# How much electron density and band offset does a thin AlN interlayer add to an AlGaN/GaN heterostructure?

## Question

A metal gate at zero bias lies on a barrier of Al$_x$Ga$_{1-x}$N with $x$ = 0.3 and thickness $d$ = 20 nm, on top of a thick GaN layer. An AlN interlayer of thickness $t$ = 0.7 nm is inserted between the AlGaN and the GaN, leaving $d$ unchanged. With $q$ the positive elementary charge, the data are:

| Quantity | Value | Status |
|---|---|---|
| AlGaN/GaN polarisation charge, $\sigma_B/q$ | 1.7 × 10¹³ cm⁻² | assumed |
| AlN/GaN polarisation charge, $\sigma_A/q$ | 6.5 × 10¹³ cm⁻² | assumed |
| Schottky barrier, $\phi_b$ | 1.2 V | assumed |
| AlGaN/GaN conduction-band offset, $\Delta E_c$ | 0.4 eV | assumed |
| Subband edge above the GaN band edge at the interface, $E_0$ | 0.15 eV | assumed |
| Electron mass in the channel, $m^*/m_e$ | 0.2 | assumed |
| Static dielectric constant of AlN along $c$, $\varepsilon_r$ | 9.21 | compiled value (Feneberg 2013) |

The AlGaN is assumed to have the same permittivity as the AlN. I have to find:

1. the sheet density of the electron gas without the interlayer, $n_0$, and with it, $n_s$;
2. the density gain $\Delta n=n_s-n_0$;
3. the effective offset, defined as the conduction-band edge at the bottom of the AlGaN minus that at the top of the GaN.

The interlayer multiplies the bound charge next to the channel by 3.82. Does the electron density rise by the same factor? And how can I solve this without being given the AlN/GaN band offset?

## Answer

The interlayer adds two opposite sheets of charge, and it acts through the potential step between them. The AlN/GaN offset cancels. Both statements follow from Gauss's law and from tracing the conduction-band edge from the gate to the channel. Since the data include assumed parameters, the numbers below are those of this model.

### Premises and conventions

- The coordinate $z$ runs from the gate into the crystal. AlGaN fills $0<z<d$, AlN fills $d<z<d+t$, and GaN lies beyond. The interfaces are abrupt and laterally uniform.
- The layers contain no dopant or trap charge. The only mobile charge in the semiconductor is the electron gas in the GaN, and the field vanishes deep in the GaN.
- Both barrier layers are strained to the GaN lattice, so the interlayer leaves the polarisation of the AlGaN unchanged. Both have the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- Band offsets add. If the AlN/GaN offset is $\Delta E_A>\Delta E_c$, the step from AlGaN up to AlN is $\Delta E_A-\Delta E_c$.
- Gate and channel share one Fermi level, which is the zero of energy. The symbol $E_F$ denotes its height above the GaN band edge at the interface.
- The electrons fill one parabolic, spin-degenerate subband at zero temperature. The values of $E_0$ and $\phi_b$ are the same with and without the interlayer.

### Charges and fields

Let $P$ be the $z$ component of the spontaneous plus piezoelectric polarisation. An interface carries a bound charge equal to $P$ on its gate side minus $P$ on its substrate side. Hence

$$\sigma_B=P_{\rm AlGaN}-P_{\rm GaN},\qquad \sigma_A=P_{\rm AlN}-P_{\rm GaN}.$$

The AlN/GaN interface carries $\sigma_A$, and the AlGaN/AlN interface carries

$$P_{\rm AlGaN}-P_{\rm AlN}=\sigma_B-\sigma_A,$$

which is negative for your data. The two sheets add up to $\sigma_B$, so the interlayer brings no net bound charge.

Let $F$ be the electric field component pointing towards the gate. Apply Gauss's law to a box with one face deep in the GaN. With the other face in the AlN, the box encloses $\sigma_A-qn_s$. With that face in the AlGaN, it encloses $\sigma_B-qn_s$. The fields in the AlN and the AlGaN are therefore

$$F_A=\frac{\sigma_A-qn_s}{\varepsilon},\qquad F_B=\frac{\sigma_B-qn_s}{\varepsilon}.\tag{1}$$

### Tracing the band edge

Within a layer the electron energy has the slope $dE_c/dz=-qF$. The band edge starts at $q\phi_b$ and falls by $qF_Bd$ across the AlGaN. It steps up by $\Delta E_A-\Delta E_c$, falls by $qF_At$ across the AlN, and steps down by $\Delta E_A$ to end at $-E_F$:

$$q\phi_b-qF_Bd+(\Delta E_A-\Delta E_c)-qF_At-\Delta E_A=-E_F.$$

The offset $\Delta E_A$ enters once with each sign and cancels, leaving

$$F_Bd+F_At=\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}.\tag{2}$$

Inserting (1) and solving for the density gives

$$\boxed{qn_s=\frac{\sigma_Bd+\sigma_At-\varepsilon\left(\phi_b-\Delta E_c/q+E_F/q\right)}{d+t}}\tag{3}$$

Equation (3) is implicit, because $E_F$ depends on $n_s$. A Fermi disc of radius $k_F$ holds $n_s=2\pi k_F^2/(2\pi)^2=k_F^2/2\pi$ electrons per unit area, counting both spins. Thus

$$E_F=E_0+\frac{\hbar^2k_F^2}{2m^*}=E_0+\frac{\pi\hbar^2n_s}{m^*}.\tag{4}$$

Define a voltage and a length,

$$V_0=\phi_b-\frac{\Delta E_c}{q}+\frac{E_0}{q},\qquad \lambda=\frac{\pi\hbar^2\varepsilon}{m^*q^2}.$$

The last term in the numerator of (3) is then $\varepsilon V_0+\lambda qn_s$, and collecting the terms in $n_s$ yields

$$qn_s=\frac{\sigma_Bd+\sigma_At-\varepsilon V_0}{d+t+\lambda},\qquad qn_0=\frac{\sigma_Bd-\varepsilon V_0}{d+\lambda},\tag{5}$$

where the second expression is the first at $t=0$.

### 1. The two densities

The data give $\varepsilon$ = 8.155 × 10⁻¹¹ C/(V m), $V_0$ = 0.950 V and $\lambda$ = 0.609 nm. The terms in the numerator of (5) are

- $\sigma_Bd$ = (0.02724 C/m²)(20 nm) = 5.447 × 10⁻¹⁰ C/m,
- $\sigma_At$ = (0.1041 C/m²)(0.7 nm) = 7.290 × 10⁻¹¹ C/m,
- $\varepsilon V_0$ = 7.747 × 10⁻¹¹ C/m.

Without the interlayer,

$qn_0$ = (4.673 × 10⁻¹⁰ C/m)/(20.61 nm) = 0.02267 C/m², so $n_0$ = **1.415 × 10¹³ cm⁻²**.

With the interlayer,

$qn_s$ = (5.402 × 10⁻¹⁰ C/m)/(21.31 nm) = 0.02535 C/m², so $n_s$ = **1.582 × 10¹³ cm⁻²**.

By (4), $E_F$ rises from 0.319 eV to 0.339 eV.

### 2. The density gain

Substitute $\sigma_Bd-\varepsilon V_0=qn_0(d+\lambda)$ into the first expression of (5) and subtract $qn_0$:

$$\boxed{q\,\Delta n=(\sigma_A-qn_0)\,\frac{t}{d+t+\lambda}}\tag{6}$$

The interlayer raises the density if $\sigma_A>qn_0$, as is the case here:

$\Delta n$ = (5.085 × 10¹³ cm⁻²) × 0.03285 = **1.67 × 10¹² cm⁻²**.

The density rises by 11.8 %, although the bound charge next to the channel is multiplied by 3.82. The reason is the factor $t/(d+t+\lambda)$ in (6), which is the fraction of the uncompensated charge $\sigma_A-qn_0$ that is matched by new electrons.

To separate the effect of polarisation from that of thickness, write

$$\sigma_A-qn_0=(\sigma_A-\sigma_B)+(\sigma_B-qn_0).$$

The second term is what (6) would contain if the added layer were more AlGaN, and it contributes 9.36 × 10¹⁰ cm⁻². The first term comes from the pair of sheets $\pm(\sigma_A-\sigma_B)$ a distance $t$ apart. Their potential step is $(\sigma_A-\sigma_B)t/\varepsilon$ = 0.660 V. Acting on the capacitance per area $\varepsilon/(d+t+\lambda)$, this step contributes 1.58 × 10¹² cm⁻², or 94.4 % of the gain.

This splitting of (6) holds for any interlayer thickness, and the figure shows $\Delta n$ and its two parts against $t$, with $d$ = 20 nm and the other data held fixed. All three curves are proportional to $t/(d+t+\lambda)$, so they rise almost linearly while $t\ll d+\lambda$. The pair of sheets supplies the same 94.4 % of the gain at every thickness, and the lowest curve is all that the same thickness of extra AlGaN would give.

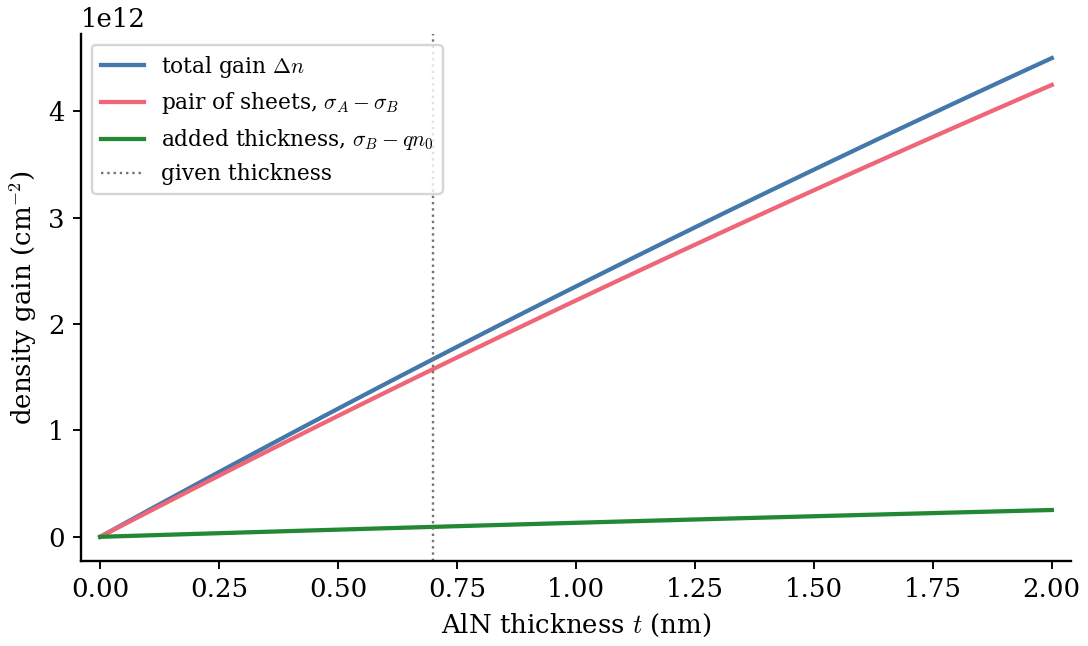

### 3. The effective offset

Start at the GaN band edge and move towards the gate. The edge steps up by $\Delta E_A$, climbs by $qF_At$ across the AlN, and steps down by $\Delta E_A-\Delta E_c$ into the AlGaN. The sum is

$$\boxed{\Delta E_{c,\rm eff}=\Delta E_c+\frac{q(\sigma_A-qn_s)\,t}{\varepsilon}}\tag{7}$$

The density here is $n_s$, the value with the interlayer in place. From (1),

$F_A$ = (0.07879 C/m²)/(8.155 × 10⁻¹¹ C/(V m)) = 0.966 V/nm.

The drop across the AlN is $F_At$ = 0.676 V, so

$\Delta E_{c,\rm eff}$ = 0.4 eV + 0.676 eV = **1.076 eV**.

Equation (7) also lets you rewrite (2) as

$$qn_s=\sigma_B-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_{c,\rm eff}}{q}+\frac{E_F}{q}\right).$$

This is (3) for a plain AlGaN barrier of thickness $d$, with $\Delta E_{c,\rm eff}$ in place of $\Delta E_c$. The stack therefore holds the same density as a single barrier with the offset (7).

The two gains are proportional. Equation (6) implies $\sigma_A-qn_s=(\sigma_A-qn_0)(d+\lambda)/(d+t+\lambda)$, and inserting this in (7) gives

$$\Delta E_{c,\rm eff}-\Delta E_c=\frac{q^2(d+\lambda)}{\varepsilon}\,\Delta n.$$

### Checking that the barrier holds no electrons

By (1), the field in the AlGaN is 0.0560 V/nm without the interlayer and 0.0232 V/nm with it. Both values are positive, so in both structures the AlGaN band edge is lowest at the bottom of that layer.

Without the interlayer, this point lies $\Delta E_c-E_F$ = 0.081 eV above the Fermi level. With the interlayer it lies $\Delta E_{c,\rm eff}-E_F$ = 0.737 eV above it. Tracing from the gate side gives the same height, $q\phi_b-qF_Bd$ = 0.737 eV.

In the AlN, $F_A>0$ puts the lowest point of the band edge at $\Delta E_A-E_F$. This is positive because $\Delta E_A>\Delta E_c>E_F$. The conduction-band edge thus stays above the Fermi level throughout both barrier layers, in agreement with the premise that the electron gas resides in the GaN.